# Elastic tunnelling front in the gate oxide

## Statement

A semiconductor fills $x<0$ and a gate oxide with traps fills $x>0$. Electrons of energy $E$ tunnel into traps of the same energy, under an oxide barrier of height $\phi=E_c-E>0$, where $E_c$ is the conduction band edge of the oxide. With $m$ the effective electron mass in the oxide, define

$$\kappa=\frac{\sqrt{2m\phi}}{\hbar},\qquad \lambda=\frac{1}{2\kappa}.$$

A trap at depth $x$ exchanges charge with the time constant

$$\tau(x)=\tau_0\,e^{2\kappa x}.$$

If the traps are empty at $t=0$ and filling starts then, the tunnelling front at time $t>\tau_0$ lies at

$$\boxed{x_m(t)=\frac{1}{2\kappa}\ln\frac{t}{\tau_0}},\qquad \boxed{\Delta=x_m(10t)-x_m(t)=\frac{\ln 10}{2\kappa}}.$$

The front is the depth at which $\tau(x)=t$. There the occupation has reached the fraction $1-1/e$ of its final value, and there the occupation profile is steepest. The profile has a finite width: some traps behind the front are still empty, and some ahead of it are already filled. For a uniform trap density $N_t$ per volume and a final occupation $F$, the number of filled traps per area is

$$S(t)=N_tF\left[x_m(t)+\gamma\lambda+\lambda E_1(t/\tau_0)\right],\qquad E_1(z)=\int_z^\infty\frac{e^{-u}}{u}\,du,$$

where $\gamma$ is Euler's constant.

## Premises

1. The model is one-dimensional. The barrier is flat, and neither the gate voltage nor the trapped charge changes $\phi$. The oxide is treated as a half-space, and exchange with the gate is left out.
2. All traps have the energy $E$. Each holds at most one electron, and spin is left out of the counting.
3. Exchange is elastic and obeys Fermi's golden rule. The coupling is local: its matrix element is $M(x)=g\,\psi(x)$, where $\psi$ is the semiconductor state of energy $E$ continued into the oxide, and $g$ is the same for every trap.
4. The semiconductor states at $E$ form a continuum with density of states $\rho$ per energy. Their occupation $F$ is constant for $t>0$.
5. Traps exchange electrons with the semiconductor and not with one another.

## Proof

### Step 1: decay of the wave function

In the oxide the Schrödinger equation reads

$$-\frac{\hbar^2}{2m}\psi''+E_c\psi=E\psi,\qquad\text{so}\qquad \psi''=\frac{2m\phi}{\hbar^2}\psi=\kappa^2\psi.$$

Its general solution is $Ae^{-\kappa x}+Be^{\kappa x}$. The state must stay bounded as $x\to\infty$, which requires $B=0$. Hence

$$\psi(x)=\psi(0)\,e^{-\kappa x}.$$

Matching to the semiconductor at $x=0$ fixes $\psi(0)$, which does not depend on the position of a trap.

### Step 2: time constant of one trap

The golden rule gives the transition rate between a trap at $x$ and the continuum:

$$W(x)=\frac{2\pi}{\hbar}|M(x)|^2\rho=\frac{2\pi}{\hbar}|g|^2|\psi(0)|^2\rho\;e^{-2\kappa x}.$$

The factor 2 in the exponent comes from squaring the amplitude. With $\tau=1/W$,

$$\tau(x)=\tau_0e^{2\kappa x},\qquad \tau_0=\frac{\hbar}{2\pi|g|^2|\psi(0)|^2\rho}.$$

All quantities in $\tau_0$ are independent of $x$ by premises 3 and 4.

### Step 3: occupation of one trap

Let $f(x,t)$ be the probability that the trap is filled. Capture needs a filled semiconductor state and an empty trap, so its rate is $WF(1-f)$. Emission needs an empty semiconductor state and a filled trap, so its rate is $W(1-F)f$. The balance is

$$\frac{df}{dt}=WF(1-f)-W(1-F)f=W(F-f),$$

because the two terms $WFf$ cancel. The relaxation time $1/W=\tau$ is therefore independent of $F$ and holds for filling and emptying alike. With $f(x,0)=0$ the solution is

$$f(x,t)=F\left[1-e^{-t/\tau(x)}\right].$$

### Step 4: position and speed of the front

Setting $\tau(x_m)=t$ gives $e^{2\kappa x_m}=t/\tau_0$. Taking the logarithm yields

$$x_m(t)=\lambda\ln\frac{t}{\tau_0}.$$

This depth is positive for $t>\tau_0$. At the front $t/\tau=1$, so $f=F(1-1/e)$. Replacing $t$ by $10t$ adds $\lambda\ln10$, which is the stated advance $\Delta$. Differentiation gives the speed

$$\frac{dx_m}{dt}=\frac{\lambda}{t}.$$

The front slows in inverse proportion to the elapsed time. If $\tau_0$ is replaced by $10\tau_0$, the front at a given time shifts back by $\Delta$, while its advance per decade is unchanged.

### Step 5: shape of the front

Let $y=(x-x_m)/\lambda$ be the scaled distance from the front. Since

$$\frac{t}{\tau(x)}=\frac{t}{\tau_0}e^{-x/\lambda}=e^{-(x-x_m)/\lambda}=e^{-y},$$

the occupation becomes

$$\frac{f}{F}=1-\exp\left(-e^{-y}\right).$$

Time enters through $x_m$ alone, so the profile moves into the oxide without changing its shape. Its slope is

$$\frac{d}{dy}\frac{f}{F}=-u\,e^{-u},\qquad u=e^{-y}.$$

The function $ue^{-u}$ has the derivative $(1-u)e^{-u}$, which is positive for $u<1$ and negative for $u>1$. Its maximum lies at $u=1$, that is, at $y=0$. The front is thus the steepest point of the profile.

The fraction $f/F=p$ is reached where $e^{-y}=-\ln(1-p)$, or

$$y_p=-\ln\left[-\ln(1-p)\right].$$

The distance between the points with $p=9/10$ and $p=1/10$ is therefore

$$w=\lambda\ln\frac{\ln 10}{\ln(10/9)},$$

which equals 3.08 $\lambda$. This width applies once both points lie inside the oxide.

### Step 6: number of filled traps

For uniform $N_t$, write $T=t/\tau_0$ and substitute $u=Te^{-x/\lambda}$, so that $dx=-\lambda\,du/u$:

$$S=N_tF\int_0^\infty\left[1-e^{-t/\tau(x)}\right]dx=N_tF\lambda\int_0^{T}\frac{1-e^{-u}}{u}\,du.$$

Splitting the integral at $u=1$ gives

$$\int_0^{T}\frac{1-e^{-u}}{u}\,du=\ln T+C+E_1(T),\qquad C=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du.$$

Integrate both parts of $C$ by parts, with $\ln u$ as the antiderivative of $1/u$. The boundary terms vanish, and

$$C=-\int_0^1e^{-u}\ln u\,du-\int_1^\infty e^{-u}\ln u\,du=-\int_0^\infty e^{-u}\ln u\,du=-\Gamma'(1)=\gamma.$$

Since $\lambda\ln T=x_m$, the stated formula for $S$ follows.

The two parts of $C$ have a direct meaning. The first, 0.797, times $N_tF\lambda$ counts the filled traps ahead of the front. The second, 0.219, times $N_tF\lambda$ counts the filling still missing behind the front in the limit $T\to\infty$. More charge lies ahead than is missing behind, and the difference is the term $\gamma\lambda$.

The last term of $S$ is bounded through

$$E_1(T)<\frac1T\int_T^\infty e^{-u}\,du=\frac{e^{-T}}{T}.$$

As $T$ grows, the number of traps filled per decade of time thus tends to $N_tF\Delta$.

If the traps occupy a layer $0<x<L$ instead of the half-space, the part to be subtracted from $S/(N_tF)$ is bounded by $1-e^{-u}\le u$:

$$\int_L^\infty\left[1-e^{-t/\tau(x)}\right]dx\le\int_L^\infty Te^{-x/\lambda}\,dx=\lambda T e^{-L/\lambda}.$$

### Step 7: emptying after a filling pulse

Let the traps fill with $F=1$ for a time $t_p$, and then let $F=0$ for a time $t_r$, with the same barrier. Step 3 gives the remaining occupation

$$f=\left(1-e^{-t_p/\tau}\right)e^{-t_r/\tau}=\left(1-e^{-(t_p+t_r)/\tau}\right)-\left(1-e^{-t_r/\tau}\right).$$

Each bracket on the right is a filling profile from Step 3. Its integral over depth is known from Step 6, and the terms $\gamma\lambda$ cancel. The number of traps per area that remain filled is

$$R=N_t\lambda\left[\ln\left(1+\frac{t_p}{t_r}\right)+E_1\left(\frac{t_p+t_r}{\tau_0}\right)-E_1\left(\frac{t_r}{\tau_0}\right)\right].$$

For $t_r/\tau_0\to\infty$ at a fixed ratio $t_p/t_r$, both $E_1$ terms vanish and $R\to N_t\lambda\ln(1+t_p/t_r)$. In this limit the remaining charge depends on the ratio of the two times and not on $\tau_0$. The emptying front at $x_m(t_r)$ follows the filling front into the oxide.

## Numerical illustration: electrons from InGaAs into Al₂O₃

Consider a model gate stack of this kind. The barrier is assumed to be $\phi=$ 2.2 eV, the oxide mass is assumed to be 0.25 free-electron masses, and the time constant at the interface is assumed to be $\tau_0=$ 10⁻¹⁰ s. The traps are assumed to occupy the first $L=$ 5 nm of the oxide with a uniform density $N_t=$ 10¹⁸ cm⁻³. The semiconductor states at the trap energy are filled from $t=0$, so $F=1$. The results below belong to this model.

The decay constant and the length $\lambda$ are

$\kappa=$ 3.80 nm⁻¹, $\quad\lambda=$ 0.132 nm.

The advance per decade of time is

$\Delta=\lambda\ln10=$ 0.303 nm,

and the width of the profile between nine tenths and one tenth is $w=$ 0.406 nm.

The front depth follows from $x_m=\lambda\ln(t/\tau_0)$, and the density of filled traps from $S=N_t(x_m+\gamma\lambda)$:

| Filling time $t$ (s) | Front depth $x_m$ (nm) | Filled traps $S$ (cm⁻²) |
|---|---|---|
| 10⁻⁶ | 1.21 | 1.29 × 10¹¹ |
| 10⁻³ | 2.12 | 2.20 × 10¹¹ |
| 1 | 3.03 | 3.11 × 10¹¹ |

Two terms have been dropped in the last column. The term $\lambda E_1(T)$ is smaller than $\lambda e^{-T}/T$, with $T$ at least 10000. The correction for the finite trap layer is at most $\lambda Te^{-L/\lambda}$, which at the longest time is 3.16 × 10⁻⁷ $\lambda$.

Between successive rows the time grows by three decades, and the front advances by $3\Delta=$ 0.909 nm. After 1 s of filling it lies 3.03 nm inside the oxide, which is less than the thickness $L$ of the trap layer.

Step 5 gives the shape of the front, and the figure shows it as the occupation $f/F$ against depth for the three filling times of the table, with $\phi=$ 2.2 eV, an oxide mass of 0.25 free-electron masses and $\tau_0=$ 10⁻¹⁰ s. The profile moves into the oxide by equal distances without changing its shape, and each curve crosses the level $1-1/e$ at its front depth $x_m$.

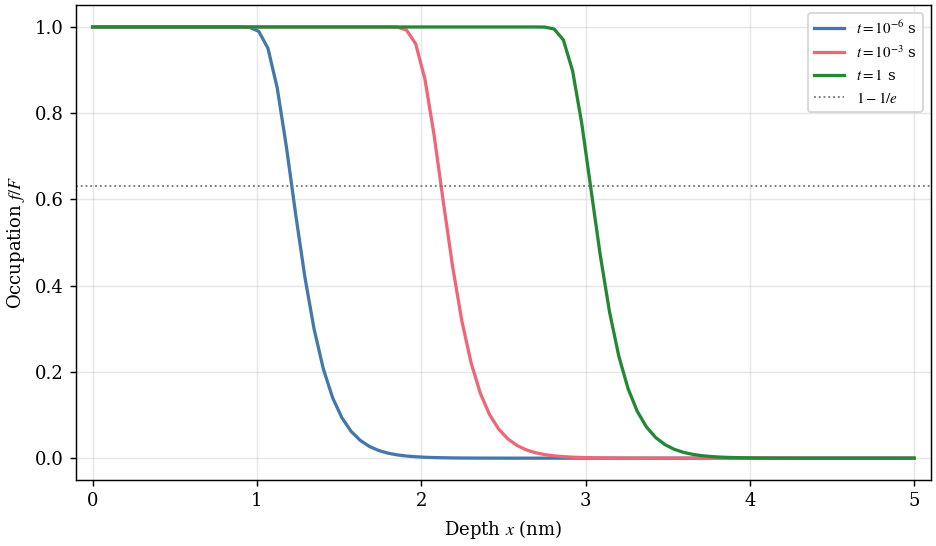

If the traps are then emptied for 10⁻³ s, the formula of Step 7 leaves $R=$ 9.09 × 10¹⁰ cm⁻² of them filled. These lie mainly between the emptying front at 2.12 nm and the filling front at 3.03 nm.